# How an MgF₂ coating deposited at 60° responds to a change of conditions

## The question

A magnesium fluoride coating grows on a stationary wafer from a vapour beam that arrives at $\alpha_0$ = 60° from the wafer normal. In the same time, the same beam would build a dense film of thickness $h_0$ = 200 nm on a surface facing it. The oblique film consists of columns that shade one another and leave voids between them. In which direction, and how far, does the coating respond to each of these changes?

1. The angle shifts by a few degrees.
2. The angle moves close to grazing incidence.
3. The columns become wider, or the beam stronger.
4. The column tops become flatter.
5. The point of interest moves from the wafer centre to the edge.
6. The voids fill with a liquid.

Each change is treated first by reasoning and then by calculation, with everything else held fixed.

## The shadowing model

The results belong to a model coating defined by four premises.

- **Two dimensions.** The wafer normal is $z$, the beam lies in the $x$–$z$ plane, and nothing depends on $y$. The columns are therefore slabs running along $y$.
- **Ballistic arrival.** The vapour travels along parallel straight lines at an angle $\alpha$ from the normal, with $0 \le \alpha < \pi/2$. It stays on the column that it strikes.
- **Column shape.** The columns are identical and made of dense solid. Each has a width $w = 2r$, measured parallel to the wafer, and ends in a semicircular cap of radius $r$. The cap diameters lie in one horizontal plane, the base plane. Below it the columns may lean.
- **Spacing.** Each cap begins where the shadow of its neighbour ends on the base plane.

Angles in formulas and derivatives are in radians.

### Density

The edge of a cap's shadow is the ray tangent to the cap. This ray passes the cap's centre at a distance $r$ and is inclined at $\alpha$ to the vertical, so it meets the base plane at a distance $r/\cos\alpha$ from the centre. The next cap begins there, and its centre lies a further distance $r$ away. The period is

$$p = r + \frac{r}{\cos\alpha}. \tag{1}$$

Every horizontal cut below the base plane contains a length $w$ of solid per period, whatever the lean of the columns. The solid fraction $f$, which for empty voids is the film density divided by the density of the column material, is thus

$$f = \frac{w}{p} = \frac{2\cos\alpha}{1+\cos\alpha} = 1-\tan^2\frac{\alpha}{2}. \tag{2}$$

This is the ballistic density law. The porosity is $P = 1-f = \tan^2(\alpha/2)$.

### Thickness

Let $\theta$ be the angle of the cap's surface normal from the vertical, counted positive toward the source. The cap is lit from the tangent point, $\theta=\alpha-\pi/2$, to its foot on the source side, $\theta=\pi/2$. It intercepts a width of beam

$$\int_{\alpha-\pi/2}^{\pi/2} r\cos(\theta-\alpha)\,d\theta = r(1+\cos\alpha) = p\cos\alpha,$$

which is the whole beam falling on one period. In steady growth the caps keep their shape while the base plane rises by the film thickness $h$. Conservation of solid then requires $wh = h_0\,p\cos\alpha$, or

$$fh = h_0\cos\alpha, \qquad h = h_0\,\frac{1+\cos\alpha}{2}. \tag{3}$$

The product $fh$ is proportional to the deposited mass per unit wafer area.

### Refractive index

Consider light of vacuum wavelength 193 nm at normal incidence, polarised along $y$. Its photon energy, 6.42 eV, lies below the MgF₂ band gap of 12.4 eV (compiled value, listed by Aguado 1999). We take the columns as non-absorbing, with an assumed index $n_s$ = 1.4 and an assumed width $w$ = 10 nm.

The electric field is parallel to every column wall and hence continuous across it. On the further premise that the period is short compared with the wavelength, the field is uniform over a period and the permittivities average by volume:

$$n^2 = f\,n_s^2 + (1-f)\,n_v^2. \tag{4}$$

Here $n_v$ is the index of the voids, equal to 1 when they are empty.

### The starting point

With $\cos\alpha_0 = 1/2$, the period is $3r$, so $f = 2/3$ and $P = 1/3$. The wafer receives half the mass of a surface facing the beam, yet the film has three quarters of the thickness: $h$ = 150 nm. The period is 15 nm, or 0.078 of the wavelength, and the index is $n$ = 1.281.

## Change 1: the angle shifts by a few degrees

**Reasoning.** A larger angle lengthens the shadow, spreads the columns and lowers the density. The length $r/\cos\alpha$ grows at the relative rate $\tan\alpha$, which is 3.0 % per degree at the starting point. That length makes up two thirds of the period, so the density should fall by 2.0 % per degree. The thickness feels two opposing effects: less material arrives, but it is packed more loosely. The mass falls at the full relative rate $\tan\alpha$, faster than the density, so the film gets thinner.

**Calculation.** Differentiating Eqs. (2) and (3) gives

$$\frac{d\ln f}{d\alpha} = -\frac{\tan\alpha}{1+\cos\alpha}, \qquad \frac{d\ln h}{d\alpha} = -\tan\frac{\alpha}{2}, \qquad \frac{d\ln (fh)}{d\alpha} = -\tan\alpha. \tag{5}$$

At $\alpha_0$ these rates are $-2/\sqrt3$, $-1/\sqrt3$ and $-\sqrt3$. One more degree costs 2.02 % in density, 1.01 % in thickness and 3.02 % in mass. From Eq. (4), $dn/df = (n_s^2-1)/(2n)$, so the index drops by 0.0050 per degree.

For steps of 5° either way, the full formulas give:

| Angle | $f$, Eq. (2) | $f$, linear estimate | $h$ (nm) | $n$ |
|---|---|---|---|---|
| 55° | 0.729 | 0.734 | 157 | 1.304 |
| 60° | 0.667 | 0.667 | 150 | 1.281 |
| 65° | 0.594 | 0.599 | 142 | 1.253 |

The step up removes 0.0725 from $f$, while the step down adds the smaller amount 0.0623. This asymmetry follows from the curvature of the law: with $t=\tan(\alpha/2)$,

$$\frac{d^2f}{d\alpha^2} = -\frac{(1+t^2)(1+3t^2)}{2} < 0.$$

Inverting Eq. (2) gives $\cos\alpha = f/(2-f)$, which turns a density tolerance into an angle tolerance. To hold the density within ±1 % of its starting value, the angle must stay between 59.50° and 60.49°.

## Change 2: the angle approaches grazing incidence

**Reasoning.** As $\alpha\to\pi/2$, the shadow term dominates the period in Eq. (1), so

$$f \to \frac{2r}{r/\cos\alpha} = 2\cos\alpha. \tag{6}$$

The density heads toward zero. The collected mass also vanishes as $\cos\alpha$, so their ratio, the thickness, should tend to the finite limit $h_0/2$ = 100 nm.

**Calculation.** Dividing Eq. (6) by Eq. (2) gives $1+\cos\alpha$. The grazing form therefore overestimates the density by the fraction $\cos\alpha$.

| Angle | $f$, Eq. (2) | $2\cos\alpha$ | Overestimate (%) | $h$ (nm) |
|---|---|---|---|---|
| 60° | 0.667 | 1 | 50.0 | 150 |
| 80° | 0.296 | 0.347 | 17.4 | 117 |
| 85° | 0.160 | 0.174 | 8.7 | 109 |

At the starting angle the grazing form would predict a fully dense film, so Eq. (2) is needed there. Between 80° and 85° the density falls by 45.8 %, while the thickness falls by 7.4 %. In this range a small change of thickness accompanies a much larger change of density.

The angle $\alpha$ runs in the plot from below the starting value of 60° to grazing incidence, with $h_0$ fixed and the caps semicircular. The density and the collected mass fall toward zero together, while the thickness falls only to $h_0/2$. The grazing form $2\cos\alpha$ merges with the full density law at steep incidence from the normal, near $\alpha=\pi/2$, but lies above it throughout and exceeds the dense-film value for $\alpha<\alpha_0$.

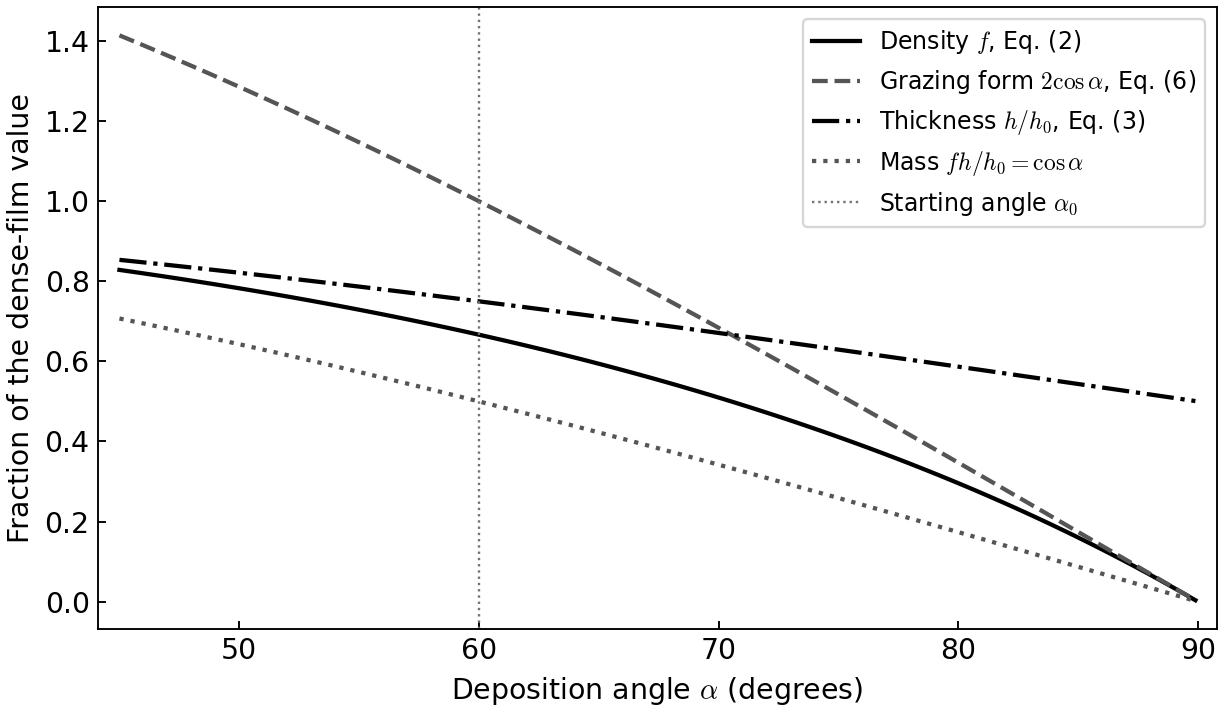

## Change 3: wider columns or a stronger beam

**Reasoning.** The radius $r$ is the single length in the shadow construction. Enlarging it scales solid and void together, so the density should not move. The beam strength does not enter the construction at all. It sets how fast the pattern rises.

**Calculation.** Doubling the column width takes the period from 15 nm to 30 nm. The horizontal gap between columns, $p-w$, goes from 5 nm to 10 nm. The ratio $w/p$ remains $2/3$, and Eq. (3) leaves the thickness unchanged. The coating has the same void volume, divided among half as many gaps.

Doubling the beam flux at fixed time doubles $h_0$. The thickness becomes 300 nm, again with $f=2/3$. Within the premises, a change of deposition rate has no effect on density.

## Change 4: flatter column tops

Replace the semicircle by a half ellipse of the same half-width $r$ and of height $kr$, and keep the spacing rule.

**Reasoning.** A lower cap, $k<1$, casts a shorter shadow, so the film gets denser. The arriving mass is the same, so the film also gets thinner. For the size, stretch the vertical axis by $1/k$. This restores the semicircle, preserves horizontal lengths and changes $\tan\alpha$ into $k\tan\alpha$. A small change $\delta k$ from $k=1$ thus acts like an angle change $\delta\alpha = \sin\alpha\cos\alpha\;\delta k$. For an assumed $k$ = 0.9, the equivalent angle is lower by about 2.5°, and Eq. (5) predicts a density gain of 5.0 %.

**Calculation.** Label the points on the side of the cap away from the source by a parameter $\varphi$, so that they lie $r\sin\varphi$ from the axis at a height $kr\cos\varphi$. Each casts its shadow at a distance $r(\sin\varphi + k\tan\alpha\cos\varphi)$ from the centre. The maximum over $\varphi$ is $r\sqrt{1+k^2\tan^2\alpha}$, which replaces $r/\cos\alpha$ in Eq. (1). Hence

$$f_k = \frac{2}{1+\sqrt{1+k^2\tan^2\alpha}}, \qquad \left.\frac{d\ln f_k}{d\ln k}\right|_{k=1} = -(1-\cos\alpha). \tag{7}$$

For $k=1$ this reduces to Eq. (2). For $k$ = 0.9 it gives $f_k$ = 0.701, a gain of 5.2 %, and the thickness $h_0\cos\alpha/f_k$ is 143 nm. An assumed $k$ = 0.5 gives $f_k$ = 0.861 and a thickness of 116 nm.

Flatter caps and a smaller angle both raise the density, but the thickness tells them apart. At fixed exposure, flattening makes the film thinner, whereas reducing the angle makes it thicker.

## Change 5: from the wafer centre to the edge

Let the vapour come from a point source at a distance $L$ = 1000 mm from the wafer centre, in the direction $\alpha_0$. Consider the diameter that lies in the plane of incidence, with $x$ positive toward the source and the edges at $x$ = ±150 mm. Each point is treated as receiving a parallel beam at its local angle.

**Reasoning.** The near edge sees the source closer to the normal and should be denser. The far edge should be more porous. A displacement $x$ has a component $x\cos\alpha_0$ across the beam, so the angle changes by about $-x\cos\alpha_0/L$. At the edges this amounts to 4.3°, and Eq. (5) predicts density changes of ±8.7 %.

**Calculation.** The source stands at a height $L\cos\alpha_0$ above the wafer plane and at a horizontal distance $L\sin\alpha_0 - x$ from the point. Therefore

$$\tan\alpha(x) = \tan\alpha_0 - \frac{x}{L\cos\alpha_0}, \qquad \left.\frac{df}{dx}\right|_{x=0} = \frac{2\sin\alpha_0\cos\alpha_0}{L\,(1+\cos\alpha_0)^2}. \tag{8}$$

| Position | Local angle | $f$ | Change from centre (%) |
|---|---|---|---|
| Near edge | 55.1° | 0.728 | +9.2 |
| Far edge | 63.8° | 0.613 | −8.1 |

The edge-to-edge difference in $f$ is 0.116. The gradient in Eq. (8) scales as $1/L$, so doubling the source distance should about halve this difference. The full formulas give 0.058.

## Change 6: the voids fill with a liquid

Let a non-absorbing liquid of assumed index $n_v$ = 1.3 fill the voids without moving the columns.

**Reasoning.** The solid fraction and the thickness stay fixed, while one third of the volume gains permittivity. The index must rise. By Eq. (4), $n^2$ increases by $P(n_v^2-1)$, and dividing by $2n$ gives a linear estimate of 0.0898 for the rise in $n$.

**Calculation.** Combining Eqs. (2) and (4),

$$n_{\text{filled}}^2 - n_{\text{empty}}^2 = (n_v^2-1)\tan^2\frac{\alpha}{2}. \tag{9}$$

The index goes from 1.281 to 1.367, a rise of 0.0869. This is below the linear estimate because the square root is concave. For a coating grown at 65°, the same liquid raises the index by the larger amount 0.107. Increasing the angle thus lowers the index of the empty model coating and makes that index more sensitive to what fills the voids, since both effects are proportional, in $n^2$, to the porosity $\tan^2(\alpha/2)$.